# Butane outgassing from a butyltin-oxo film: two cells and the full series

## Problem

A model butyltin-oxo film has thickness $h$ = 20 nm. At $t=0$ it holds butane at the uniform number concentration $c_0$, and no more is formed afterwards. The substrate at $x=0$ is sealed. Perfect vacuum holds the concentration at zero at the top surface, $x=h$. Butane obeys Fick's law with a constant diffusion coefficient $D$, and $h$ stays fixed. The assumed parameters are $D$ = 1 nm² s⁻¹ and $c_0$ = 1 nm⁻³.

The outward flux $J$ counts molecules per area and time. The retained fraction $f$ is the number of molecules still in the film divided by the initial number.

1. Divide the film into two equal cells and set up the rate equations.
2. Solve them for $J$ and $f$.
3. Solve the continuous film and find its late-time tail.
4. Compare the two solutions, with numbers.
5. Show which feature of the result holds for any number of cells.

## Solution

### 1. Rate equations

Each cell has thickness $a=h/2$. Let $c_1$ be the concentration in the cell at the substrate and $c_2$ that in the cell at the vacuum, both assigned to the cell centres. The centres lie $a$ apart, so the flux from cell 1 to cell 2 is $D(c_1-c_2)/a$. The top surface lies $a/2$ from the second centre, so the escaping flux is

$$J_2=\frac{D c_2}{a/2}=\frac{4Dc_2}{h}.$$

Dividing the balance of each cell by $a$, with $k=D/a^2=4D/h^2$, gives

$$\frac{d}{dt}\begin{pmatrix}c_1\\c_2\end{pmatrix}=-k\begin{pmatrix}1&-1\\-1&3\end{pmatrix}\begin{pmatrix}c_1\\c_2\end{pmatrix}.$$

### 2. Closed solution of the two-cell model

The eigenvalues $\mu$ of the matrix satisfy $(1-\mu)(3-\mu)-1=0$, or $\mu^2-4\mu+2=0$. Hence $\mu=2\mp\sqrt2$, and the decay rates are

$$\lambda_0=\frac{4(2-\sqrt2)D}{h^2},\qquad \lambda_1=\frac{4(2+\sqrt2)D}{h^2}.$$

The first row gives the eigenvectors $(1,\,1-\mu)$, that is $(1,\sqrt2-1)$ and $(1,-1-\sqrt2)$. The initial state $c_1=c_2=c_0$ requires the coefficients $c_0(1+\sqrt2)/2$ and $c_0(1-\sqrt2)/2$. Therefore

$$c_1=\frac{c_0}{2}\left[(1+\sqrt2)e^{-\lambda_0t}+(1-\sqrt2)e^{-\lambda_1t}\right],$$

$$c_2=\frac{c_0}{2}\left[e^{-\lambda_0t}+e^{-\lambda_1t}\right].$$

Inserting $c_2$ into the escaping flux gives

$$\boxed{J_2=\frac{2Dc_0}{h}\left[e^{-\lambda_0t}+e^{-\lambda_1t}\right]}$$

The retained fraction is $(c_1+c_2)/(2c_0)$:

$$f_2=\frac{2+\sqrt2}{4}e^{-\lambda_0t}+\frac{2-\sqrt2}{4}e^{-\lambda_1t}.$$

Both modes enter the flux with the same weight, $2Dc_0/h$. They enter the retained fraction with unequal weights, because integrating the flux over time divides each term by its own rate.

### 3. The continuous film

The equation is $\partial c/\partial t=D\,\partial^2c/\partial x^2$, with $\partial c/\partial x=0$ at $x=0$ and $c=0$ at $x=h$. Its modes are $\cos(q_nx)$ with

$$q_n=\frac{(2n+1)\pi}{2h},\qquad \kappa_n=Dq_n^2=\frac{(2n+1)^2\pi^2D}{4h^2},\qquad n=0,1,2,\ldots$$

These modes are orthogonal and complete on the interval by the Sturm–Liouville theorem. Projecting the uniform initial profile onto them gives

$$c(x,t)=c_0\sum_{n=0}^{\infty}\frac{4(-1)^n}{(2n+1)\pi}\cos(q_nx)\,e^{-\kappa_nt}.$$

For $t>0$ the exponentials permit term-by-term differentiation. At the top surface $\sin(q_nh)=(-1)^n$, which cancels the alternating sign. The factor $q_n$ cancels $2n+1$. Hence

$$\boxed{J=-D\left.\frac{\partial c}{\partial x}\right|_{x=h}=\frac{2Dc_0}{h}\sum_{n=0}^{\infty}e^{-\kappa_nt}}$$

Integrating $c$ over the film and dividing by $c_0h$ gives

$$f=\sum_{n=0}^{\infty}\frac{8}{(2n+1)^2\pi^2}e^{-\kappa_nt}.$$

For $n\ge1$, $\kappa_n-\kappa_0\ge2\pi^2D/h^2$. Since $\sum_{n\ge1}(2n+1)^{-2}=\pi^2/8-1$, the terms beyond the first, relative to the first, sum to at most

$$\left(\frac{\pi^2}{8}-1\right)e^{-2\pi^2Dt/h^2}.$$

This bound tends to zero as $t\to\infty$, so the late-time tail is

$$\boxed{f\simeq\frac{8}{\pi^2}\exp\left(-\frac{\pi^2Dt}{4h^2}\right)}$$

At $t$ = 100 s the bound equals 0.00168.

### 4. Comparison

The common flux weight is $2Dc_0/h$ = 0.100 nm⁻² s⁻¹ in both solutions. The slowest modes compare as follows.

| Quantity | Two cells | Continuous film |
|---|---:|---:|
| Slowest rate (s⁻¹) | 0.00586 | 0.00617 |
| Its inverse (s) | 171 | 162 |
| Weight in the retained fraction | 0.854 | 0.811 |

The two-cell rate is lower by 5.0 percent and its weight is larger. Its tail therefore lies above the continuous tail at every time.

The next table gives the complete retained fractions and fluxes. The series entries sum the terms from $n=0$ to $n=9$.

| $t$ (s) | $f_2$ | $f$, series | $f$, tail alone | $J_2$ (nm⁻² s⁻¹) | $J$, series (nm⁻² s⁻¹) |
|---:|---:|---:|---:|---:|---:|
| 40 | 0.713 | 0.643 | 0.633 | 0.105 | 0.0892 |
| 100 | 0.480 | 0.438 | 0.437 | 0.0590 | 0.0544 |
| 400 | 0.0820 | 0.0687 | 0.0687 | 0.00960 | 0.00848 |

The solutions differ in kind at the start. Two modes give the finite initial flux $J_2(0)=4Dc_0/h$. In the continuous film every exponential tends to 1 as $t\to0^+$, and the infinite sum grows without bound.

Towards early times the two-cell flux levels off, while the flux from the continuous film keeps rising. The figure shows $J_2$ and $J$, the latter summed from $n=0$ to $n=9$, against time for $h$ = 20 nm, $D$ = 1 nm² s⁻¹ and $c_0$ = 1 nm⁻³. The curves cross once, and afterwards the two-cell flux stays the larger.

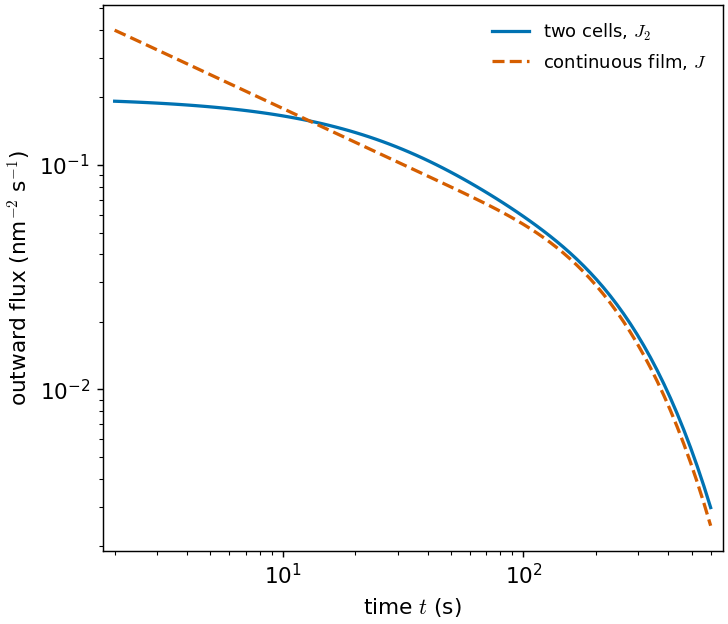

### 5. Any number of cells

Take $N$ cells of thickness $h/N$, with $N\ge2$ and the same two boundary rules. Number them $j=1,\ldots,N$ from the substrate. The modes are

$$v_j=\cos[(2j-1)\varphi_n],\qquad \varphi_n=\frac{(2n+1)\pi}{4N},\qquad n=0,\ldots,N-1.$$

The extension $v_0=v_1$ expresses the sealed substrate, and $v_{N+1}=-v_N$ puts zero concentration at the top surface. The cosine addition formula then gives the rates

$$\lambda_n=\frac{4N^2D}{h^2}\sin^2\varphi_n.$$

The sums $\sum_jv_j=(-1)^n/(2\sin\varphi_n)$ and $\sum_jv_j^2=N/2$ fix the weight of each mode in the retained fraction:

$$A_n=\frac{\left(\sum_jv_j\right)^2}{N\sum_jv_j^2}=\frac{1}{2N^2\sin^2\varphi_n}.$$

Conservation of molecules gives $J_N=-c_0h\,df_N/dt$, so mode $n$ has the flux weight

$$c_0hA_n\lambda_n=\frac{2Dc_0}{h}.$$

The sine cancels, and the weight depends on neither $n$ nor $N$. The two-cell model thus reproduces the equal flux weights of the continuous film exactly, while its rates differ. As $N\to\infty$ at fixed $n$, $N\sin\varphi_n\to(2n+1)\pi/4$. Then $\lambda_n\to\kappa_n$ and $A_n\to8/[(2n+1)^2\pi^2]$, which are the rates and weights of the continuous film.